# Optimum shaping time and the noise floor

A silicon strip delivers its signal as a charge on a capacitance. The amplifier that reads it is followed by a filter, the shaper, whose time scale $\tau$ can be chosen. We show that the variance of the measured charge, the square of the equivalent noise charge (ENC), has the form

$$\mathrm{ENC}^2=\frac{A\,C^2}{\tau}+B\,\tau+K\,C^2 , \tag{1}$$

where $C$ is the input capacitance. The three terms are due to white series noise, parallel noise and $1/f$ series noise. For a fixed pulse shape the coefficients $A$, $B$ and $K$ are independent of $\tau$, and the minimum is

$$\tau_0=C\sqrt{\frac{A}{B}},\qquad \mathrm{ENC}^2_{\min}=2C\sqrt{AB}+K\,C^2 . \tag{2}$$

The first derivation integrates noise spectra over frequency. The second adds up the effects of individual random events in time and uses no spectrum.

## Model and conventions

**The input node.** The strip and the amplifier input form a single node whose total capacitance to ground, $C$, is independent of frequency. The amplifier is linear, senses the node voltage and draws no current. A signal charge $Q$ is deposited instantaneously and produces a voltage step $Q/C$. The strip carries a leakage current of mean value $I$. A noiseless constant-current source removes this mean, and no resistor shunts the node, so the node integrates the fluctuations of the current.

**The shaper.** Amplifier and shaper together are linear and time-invariant. Their response to a unit voltage step applied a time $s$ earlier is

$$w(s)=g(s/\tau).$$

The dimensionless function $g(u)$ is the pulse shape and $\tau$ is the shaping time. We take $g$ to be real, continuous, piecewise smooth and zero for $u\le 0$, and to decay exponentially at large $u$ together with its derivatives. The gain is chosen so that the maximum of $g$, reached at $u=u_p$, equals 1. Changing $\tau$ stretches the pulse and leaves its shape and height unchanged.

Both derivations are carried out for a general $g$ and then evaluated for the CR–RC shaper. This consists of one high-pass and one low-pass stage with the same time constant $\tau$, and has

$$g(u)=u\,\mathrm{e}^{1-u}\quad(u\ge 0),\qquad u_p=1. \tag{3}$$

Throughout, $\mathrm{e}$ is the base of natural logarithms, $q$ the elementary charge and $k_B$ the Boltzmann constant.

**The reading.** The arrival time of the signal is known, and the output is sampled once, a time $u_p\tau$ later. The *reading* is this sample multiplied by $C$. Without noise it equals $Q$. The ENC is the standard deviation of the reading. It is a charge, and $\mathrm{ENC}/q$ expresses it in electrons. By linearity it does not depend on $Q$, so we may compute it with no signal present.

**The noise.** There are three mutually independent, stationary sources of zero mean:

1. *Parallel noise* is the fluctuation of the leakage current, which flows into the node.
2. *White series noise* is a voltage added to the node voltage at the amplifier input. It is specified as the thermal noise of an equivalent resistance $R_s$ at temperature $T$.
3. *Flicker or $1/f$ series noise* is a second voltage added at the same place. Each derivation describes it in its own way.

The strengths of these sources are held fixed when $\tau$ or $C$ is varied.

## First derivation: integration over frequency

### Spectra and transfer function

Spectral densities are one-sided: a quantity with density $S(f)$ has variance $\int_0^\infty S\,df$. Schottky's formula for the shot noise of uncorrelated carriers and Nyquist's formula for classical thermal noise give the densities of the parallel current and of the white series voltage,

$$S_i=2qI,\qquad S_w=4k_BTR_s . \tag{4}$$

The flicker voltage is taken to have the density $A_f/f$, where $A_f$ is a constant with the dimension of a squared voltage.

The current acts on the impedance $1/(2\pi i f C)$ of the node. Since the densities of independent sources add, the total voltage density at the amplifier input is

$$S(f)=S_w+\frac{S_i}{(2\pi fC)^2}+\frac{A_f}{f}. \tag{5}$$

The impulse response of the shaper is the derivative $w'(s)$ of its step response, and the transfer function is the Fourier transform of $w'$:

$$H(f)=\int_0^\infty w'(s)\,\mathrm{e}^{-2\pi i fs}\,ds=\eta(x),\qquad x=2\pi f\tau ,$$

$$\eta(x)=\int_0^\infty g'(u)\,\mathrm{e}^{-ixu}\,du=ix\int_0^\infty g(u)\,\mathrm{e}^{-ixu}\,du .$$

The last form follows from an integration by parts, with $g$ vanishing at both ends. Frequency and shaping time thus enter $H$ through the single product $f\tau$. The last form also shows that $\eta=O(x)$ at small $x$. Integrating the first form by parts on each smooth piece of $g'$ shows that $\eta=O(1/x)$ at large $x$.

### The three integrals

A linear time-invariant filter multiplies the spectral density of a stationary input by $|H|^2$. The variance of the reading is therefore

$$\mathrm{ENC}^2=C^2\int_0^\infty |H(f)|^2\,S(f)\,df . \tag{6}$$

Insert Eq. (5) and substitute $f=x/(2\pi\tau)$. In the white series term $df=dx/(2\pi\tau)$ brings a factor $1/\tau$. In the parallel term $df/(2\pi f)^2=\tau\,dx/(2\pi x^2)$ brings a factor $\tau$, and the capacitance cancels. In the flicker term $df/f=dx/x$, so $\tau$ drops out. The result is

$$\mathrm{ENC}^2=a_sS_w\frac{C^2}{\tau}+a_pS_i\,\tau+a_fA_f\,C^2 , \tag{7}$$

with three pure numbers fixed by the pulse shape:

$$a_s=\frac{1}{2\pi}\int_0^\infty|\eta|^2dx,\qquad a_p=\frac{1}{2\pi}\int_0^\infty\frac{|\eta|^2}{x^2}\,dx,\qquad a_f=\int_0^\infty\frac{|\eta|^2}{x}\,dx . \tag{8}$$

The behaviour of $\eta$ at small and large $x$ makes all three integrals converge. Equation (5) may therefore be regarded as the limit of a spectrum with lower and upper cutoffs, and the cutoffs leave no trace in the result. All three numbers are positive, because their integrands are non-negative and $\eta$ does not vanish identically. Equation (7) is Eq. (1), with

$$A=a_sS_w,\qquad B=a_pS_i,\qquad K=a_fA_f .$$

For the CR–RC shape of Eq. (3),

$$\eta(x)=\frac{\mathrm{e}\,ix}{(1+ix)^2},\qquad |\eta|^2=\frac{\mathrm{e}^2x^2}{(1+x^2)^2}.$$

The substitution $x=\tan\psi$ turns the integrals into those of $\sin^2\psi$, $\cos^2\psi$ and $\sin\psi\cos\psi$ from 0 to $\pi/2$:

$$\int_0^\infty\frac{x^2\,dx}{(1+x^2)^2}=\frac{\pi}{4},\qquad \int_0^\infty\frac{dx}{(1+x^2)^2}=\frac{\pi}{4},\qquad \int_0^\infty\frac{x\,dx}{(1+x^2)^2}=\frac12 .$$

Hence $a_s=a_p=\mathrm{e}^2/8$ and $a_f=\mathrm{e}^2/2$. With Eq. (4),

$$A=\frac{\mathrm{e}^2}{2}k_BTR_s,\qquad B=\frac{\mathrm{e}^2}{4}qI,\qquad K=\frac{\mathrm{e}^2}{2}A_f . \tag{9}$$

### The minimum

Differentiation of Eq. (1) gives

$$\frac{d\,\mathrm{ENC}^2}{d\tau}=-\frac{AC^2}{\tau^2}+B,\qquad \frac{d^2\,\mathrm{ENC}^2}{d\tau^2}=\frac{2AC^2}{\tau^3}>0 .$$

The function is strictly convex for $\tau>0$, so the zero of the first derivative, $\tau_0=C\sqrt{A/B}$, is its global minimum. There the white series term and the parallel term each equal $C\sqrt{AB}$. Adding the constant $KC^2$ gives Eq. (2).

## Second derivation: counting events in time

Put the sampling instant at time zero and label each past event by its age $s$. A charge placed on the node at age $s$ contributes its own value times $w(s)$ to the reading. The step response is thus the weight with which the measurement remembers the past.

### Leakage electrons

Let the leakage consist of charges of magnitude $q$ arriving as a Poisson process of rate $I/q$. Divide the past into intervals $ds$. The numbers of arrivals in different intervals are independent, and each has a variance equal to its mean, $(I/q)\,ds$. Each arrival contributes $q\,w(s)$ to the reading, so one interval contributes the variance $q^2w^2(I/q)\,ds$. Variances of independent terms add:

$$V_p=qI\int_0^\infty w^2\,ds=qI\,\tau\int_0^\infty g^2\,du . \tag{10}$$

This is Campbell's theorem. The parallel variance grows as $\tau$ because the number of leakage electrons within the memory of the shaper does. It contains no $C$ because these electrons are charges on the same node as the signal.

### Thermal voltage pulses

Represent the white series voltage as a Poisson train of very short pulses. Their rate is $\nu$, and their areas (voltage times time) are $+\Phi$ or $-\Phi$, independently and with equal probability.

A pulse of area $\Phi$ and duration $\delta$ has the same effect on the amplifier as a charge $C\Phi/\delta$ placed on the node and removed a time $\delta$ later. Its contribution to the reading is

$$\frac{C\Phi}{\delta}\,\bigl[w(s+\delta)-w(s)\bigr]\;\longrightarrow\;C\Phi\,w'(s)\qquad(\delta\to0).$$

The counting argument used for the leakage now gives, with $D=\nu\Phi^2$,

$$V_s=C^2D\int_0^\infty w'^2\,ds=\frac{C^2D}{\tau}\int_0^\infty g'^2\,du . \tag{11}$$

The factor $C^2$ converts a squared voltage into a squared charge. The factor $1/\tau$ arises because the squared slope of the weight scales as $1/\tau^2$ and acts over a time proportional to $\tau$.

Thermal equilibrium fixes $D$. Connect the resistance $R_s$, with its pulse train, across a test capacitor $C_0$. A pulse of age $s$ leaves on the capacitor a voltage of magnitude $(\Phi/R_sC_0)\exp(-s/R_sC_0)$. The variance of the capacitor voltage is then

$$\frac{D}{(R_sC_0)^2}\int_0^\infty \mathrm{e}^{-2s/R_sC_0}\,ds=\frac{D}{2R_sC_0}.$$

Classical equipartition requires this to be $k_BT/C_0$, and so

$$D=2k_BTR_s . \tag{12}$$

### Switching traps

Represent the flicker voltage as the sum of the effects of independent two-state traps in the amplifier. A trap shifts the input voltage by $\Delta v$ when it is filled. It fills at a constant rate $k_c$ when empty and empties at a constant rate $k_e$ when full, so its probability $p$ of being filled obeys

$$\frac{dp}{dt}=k_c(1-p)-k_e\,p .$$

Any departure from the stationary value $\bar p=k_c/(k_c+k_e)$ decays with the time constant $\theta=1/(k_c+k_e)$. A trap known to be full at one instant is therefore full a time $t$ later with probability $\bar p+(1-\bar p)\mathrm{e}^{-t/\theta}$. Multiplying by $\bar p$ and subtracting $\bar p^2$ gives the covariance of the occupation. The voltage $v$ of the trap, measured from its mean, consequently has

$$\langle v(t)\,v(t')\rangle=\sigma^2\,\mathrm{e}^{-|t-t'|/\theta},\qquad \sigma^2=\Delta v^2\,\bar p\,(1-\bar p).$$

Any voltage history is a succession of short pulses of area $v\,ds$, so the trap contributes $C\int_0^\infty w'(s)\,v(-s)\,ds$ to the reading. Squaring, averaging and setting $s=u\tau$ gives the variance $C^2\sigma^2G(\theta/\tau)$, where

$$G(r)=\int_0^\infty\!\!\int_0^\infty g'(u)\,g'(u')\,\mathrm{e}^{-|u-u'|/r}\,du\,du' . \tag{13}$$

For a fast trap, $r\to0$, the exponential confines the integral to a strip of width of order $r$, and $G=O(r)$. For a slow trap, $r\to\infty$, the leading term is $(\int g'\,du)^2=0$, and the next is $O(1/r)$. The reading is thus insensitive both to traps much faster than the shaper and to traps much slower.

Now take the time constants to be spread uniformly in $\ln\theta$: the values of $\sigma^2$ of all traps in the interval $d\theta$ add up to $\Lambda\,d\theta/\theta$, with $\Lambda$ constant. The total variance is

$$V_f=C^2\Lambda\int_0^\infty G(\theta/\tau)\,\frac{d\theta}{\theta}=C^2\Lambda\int_0^\infty G(r)\,\frac{dr}{r}. \tag{14}$$

The two limits of $G$ make the integral converge, and $\tau$ has disappeared from it. A change of shaping time replaces one group of contributing traps by another group of equal total strength.

The sum $V_s+V_p+V_f$ is Eq. (1), with

$$A=D\int_0^\infty g'^2du,\qquad B=qI\int_0^\infty g^2du,\qquad K=\Lambda\int_0^\infty G(r)\,\frac{dr}{r}. \tag{15}$$

### Evaluation for the CR–RC shaper

Here $g'=(1-u)\,\mathrm{e}^{1-u}$. All the integrals over $u$ follow from $\int_0^\infty u^n\mathrm{e}^{-2u}du=n!/2^{n+1}$. First,

$$\int_0^\infty g^2du=\frac{\mathrm{e}^2}{4},\qquad \int_0^\infty g'^2du=\mathrm{e}^2\left(\frac12-\frac12+\frac14\right)=\frac{\mathrm{e}^2}{4}.$$

For the traps we need the overlap of $g'$ with a copy of itself shifted by $y\ge0$:

$$\rho(y)=\mathrm{e}^{2-y}\int_0^\infty(1-u)(1-u-y)\,\mathrm{e}^{-2u}du=\frac{\mathrm{e}^2}{4}(1-y)\,\mathrm{e}^{-y}.$$

The regions $u'>u$ and $u'<u$ contribute equally to Eq. (13), so

$$G(r)=2\int_0^\infty\rho(y)\,\mathrm{e}^{-y/r}dy=\frac{\mathrm{e}^2}{2}\,\frac{r}{(1+r)^2}. \tag{16}$$

This is largest at $r=1$, that is, for traps whose time constant equals the shaping time. Since $\int_0^\infty dr/(1+r)^2=1$, Eqs. (12) and (15) give

$$A=\frac{\mathrm{e}^2}{2}k_BTR_s,\qquad B=\frac{\mathrm{e}^2}{4}qI,\qquad K=\frac{\mathrm{e}^2}{2}\Lambda . \tag{17}$$

### The minimum

The product $V_sV_p=ABC^2$ does not depend on $\tau$. Completing the square,

$$\mathrm{ENC}^2=\left(C\sqrt{\frac{A}{\tau}}-\sqrt{B\tau}\right)^2+2C\sqrt{AB}+KC^2 .$$

The square is non-negative and contains all the dependence on $\tau$. It vanishes when $V_s=V_p$, which is at $\tau=C\sqrt{A/B}$. What remains is Eq. (2).

## What each route assumes

**Common premises.** Both routes use a purely capacitive node, instantaneous charge deposition, a linear time-invariant shaper, a single sample at the known peak time, and three independent stationary sources. Both vary $\tau$ at fixed shape $g$ and allow it any positive value. A minimum at finite, non-zero $\tau$ requires $A>0$ and $B>0$. Neither route takes the reading to be Gaussian; each yields its variance.

**The frequency route** takes the three spectral densities as premises, with the forms in Eq. (5) holding at all frequencies. It needs no mechanism for any of them. Its result therefore applies to any sources with these spectra, whatever their origin. The factors 2 and 4 in Eq. (4) are supplied by the formulas of Schottky and Nyquist, and the $1/f$ law is postulated.

**The counting route** takes mechanisms as premises: Poisson arrivals of single charges, short uncorrelated voltage pulses obeying classical equipartition, and independent two-state traps with time constants uniform in $\ln\theta$. It produces the numerical factors in $A$ and $B$ by itself, and it traces the constancy of the third term to the absence of a preferred time in the trap distribution.

That last premise can be relaxed. If the time constants are confined to $\theta_1<\theta<\theta_2$, integrating Eq. (16) between these limits gives, for the CR–RC shaper,

$$V_f=KC^2\left[\frac{\tau}{\tau+\theta_1}-\frac{\tau}{\tau+\theta_2}\right]. \tag{18}$$

The bracket falls short of 1 by $\theta_1/(\tau+\theta_1)+\tau/(\tau+\theta_2)$, which is less than $\theta_1/\tau+\tau/\theta_2$. The third term of Eq. (1) is constant to this relative accuracy when $\theta_1\ll\tau\ll\theta_2$.

**The link between the routes.** By the Wiener–Khinchin theorem a trap with exponential covariance has the one-sided density $4\sigma^2\theta/[1+(2\pi f\theta)^2]$. The unrestricted distribution of traps then has the density

$$\int_0^\infty\frac{4\theta}{1+(2\pi f\theta)^2}\,\frac{\Lambda\,d\theta}{\theta}=\frac{\Lambda}{f}.$$

Thus $\Lambda=A_f$, and Eqs. (9) and (17) coincide. The agreement extends to a general shape. Parseval's theorem gives

$$a_s=\frac12\int_0^\infty g'^2du,\qquad a_p=\frac12\int_0^\infty g^2du , \tag{19}$$

and $S_w=2D$, $S_i=2qI$, so the two values of $A$ agree, as do those of $B$. Passing the density of one trap through the shaper gives

$$G(r)=\frac{2}{\pi}\int_0^\infty\frac{r\,|\eta(x)|^2}{1+x^2r^2}\,dx ,$$

and integration over $dr/r$ turns this into the $a_f$ of Eq. (8).

## The noise floor

### At fixed pulse shape

In terms of $\tau_0$, Eq. (1) reads

$$\mathrm{ENC}^2=C\sqrt{AB}\left(\frac{\tau_0}{\tau}+\frac{\tau}{\tau_0}\right)+KC^2 . \tag{20}$$

The curve is symmetric about $\tau_0$ on a logarithmic time axis. Missing the optimum by a factor of 2 in either direction multiplies the white part, the sum of the first two terms of Eq. (1), by $5/4$.

The flicker coefficient $K$ does not enter $\tau_0$, and no choice of $\tau$ changes the term $KC^2$. Reducing the leakage lengthens $\tau_0$ as $I^{-1/2}$ and lowers the white part of the minimum variance as $I^{1/2}$, so that $\mathrm{ENC}_{\min}$ approaches the floor $C\sqrt K$ from above. The white and flicker parts of the minimum are equal at the capacitance

$$C_\times=\frac{2\sqrt{AB}}{K}. \tag{21}$$

The minimum ENC grows as $\sqrt C$ for $C\ll C_\times$ and as $C$ for $C\gg C_\times$.

### When the shape is also free

The number $a_f$ depends on $g$, so $KC^2$ is the floor for one given shape. A bound valid for all the shapes admitted here follows from Eq. (6). Let $W(f)=H(f)/(2\pi if)$ be the Fourier transform of $w$. Then

$$\mathrm{ENC}^2=\int_0^\infty|W|^2N\,df,\qquad N(f)=S_i+(2\pi fC)^2\left(S_w+\frac{A_f}{f}\right).$$

The inverse transform, evaluated at the peak where $w=1$, gives $1\le2\int_0^\infty|W|\,df$. Writing $|W|$ as the product of $|W|\sqrt N$ and $1/\sqrt N$ and applying the Cauchy–Schwarz inequality,

$$1\le4\,\mathrm{ENC}^2\int_0^\infty\frac{df}{N(f)} .$$

Define

$$\tau_c=C\sqrt{\frac{S_w}{S_i}},\qquad \kappa=\frac{\pi CA_f}{\sqrt{S_wS_i}},\qquad z=2\pi f\tau_c .$$

Then $N=S_i(1+2\kappa z+z^2)$, and the inequality becomes

$$\mathrm{ENC}^2\ge\frac{\pi\,C\sqrt{S_wS_i}}{2J(\kappa)},\qquad J(\kappa)=\int_0^\infty\frac{dz}{1+2\kappa z+z^2}. \tag{22}$$

For $0\le\kappa<1$, completing the square in the denominator gives $J=\arccos\kappa/\sqrt{1-\kappa^2}$.

Without flicker noise $J=\pi/2$, and the bound is $C\sqrt{S_wS_i}$. This value can be approached as closely as desired. Take $g=\sinh u/\sinh u_p$ up to the peak and $g=\mathrm{e}^{-(u-u_p)}$ after it, with $\tau=\tau_c$. Equations (7) and (19) give

$$\mathrm{ENC}^2=(a_s+a_p)\,C\sqrt{S_wS_i}=\tfrac12(1+\coth u_p)\,C\sqrt{S_wS_i},$$

which tends to the bound as $u_p\to\infty$.

The integrand of $J$ decreases with increasing $\kappa$, so for $A_f>0$ the bound (22) lies strictly above $C\sqrt{S_wS_i}$. A change of shape can alter the flicker contribution, but no admitted shaper recovers the noise level that is attainable without it.

## Example: a silicon microstrip

Take a strip with a total input capacitance of 10 pF and a leakage current of 1 nA, read by a CR–RC shaper at 300 K. For the amplifier we assume an equivalent noise resistance $R_s$ of 200 Ω and a flicker coefficient $A_f$ of 5 × 10⁻¹³ V². The results below belong to this model amplifier.

Equation (4) gives 3.20 × 10⁻²⁸ A²/Hz for $S_i$ and 3.31 × 10⁻¹⁸ V²/Hz for $S_w$. With the coefficients of Eq. (9), Eq. (2) becomes

$$\tau_0=C\sqrt{\frac{2k_BTR_s}{qI}},\qquad \mathrm{ENC}^2_{\min}=\mathrm{e}^2C\sqrt{\frac{k_BTR_s\,qI}{2}}+\frac{\mathrm{e}^2}{2}A_fC^2 . \tag{23}$$

The optimum shaping time is 1.02 µs and the minimum ENC is 175 electrons. The table lists the three contributions, in electrons rms, at the optimum and at four other shaping times. They add in quadrature.

| $\tau$ (µs) | White series | Parallel | Flicker | Total |
|---|---|---|---|---|
| 0.025 | 691 | 17.0 | 84.8 | 696 |
| 0.2 | 244 | 48.0 | 84.8 | 263 |
| 1.02 (optimum) | 108 | 108 | 84.8 | 175 |
| 5 | 48.8 | 240 | 84.8 | 259 |
| 25 | 21.8 | 537 | 84.8 | 544 |

The parallel entry at the optimum can be read as a count. On average 6350 leakage electrons arrive in a time $\tau_0$. By Eq. (10) the variance in squared electrons is $\mathrm{e}^2/4$ times this number, and its square root is 108 electrons.

The two white sources together give 153 electrons at the optimum, more than the flicker contribution of 84.8 electrons. Correspondingly, the strip capacitance lies below $C_\times$, which is 32.6 pF. By Eq. (20), halving or doubling the shaping time raises the total to 191 electrons, an increase of 9.1 percent.

For this strip $\kappa$ is 0.482. Equation (22) then shows that no admitted shaper gives less than 128 electrons, whereas without flicker noise 113 electrons could be approached.

If the leakage is lowered to 0.01 nA with the CR–RC shaper retained, the optimum moves to 10.2 µs and the minimum falls to 97.7 electrons. Further reduction of the leakage, with $\tau$ readjusted each time, brings the noise toward the floor $C\sqrt K$ of 84.8 electrons.

The shaping time $\tau$ runs along the logarithmic horizontal axis of the figure, which shows the ENC and its three contributions for the CR–RC shaper and the model amplifier, with a capacitance of 10 pF and a leakage of 1 nA. The total is symmetric about $\tau_0$, where the falling white series line crosses the rising parallel line. The second total, for a leakage of 0.01 nA, follows the same curve at short times but reaches a broader minimum at 10.2 µs, closer to the flicker floor, which depends on neither $\tau$ nor the leakage.

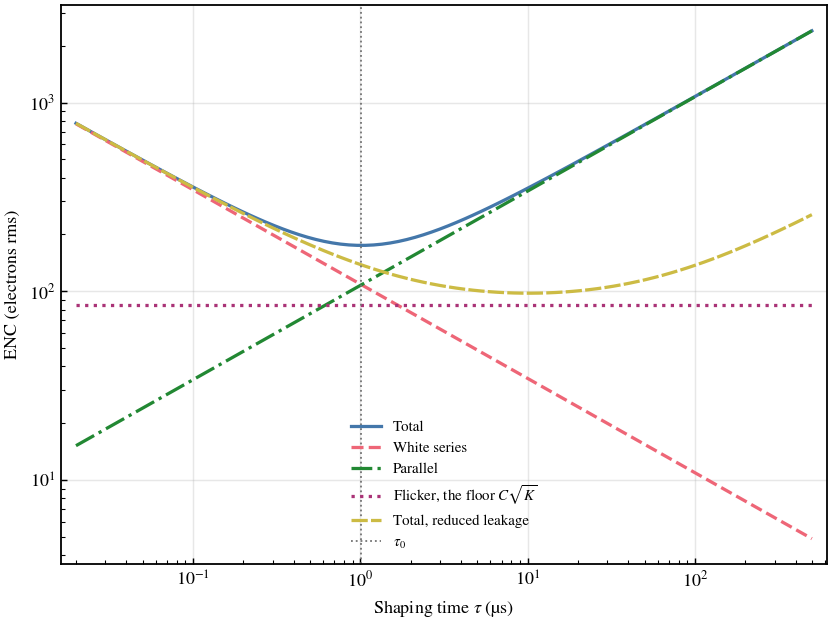

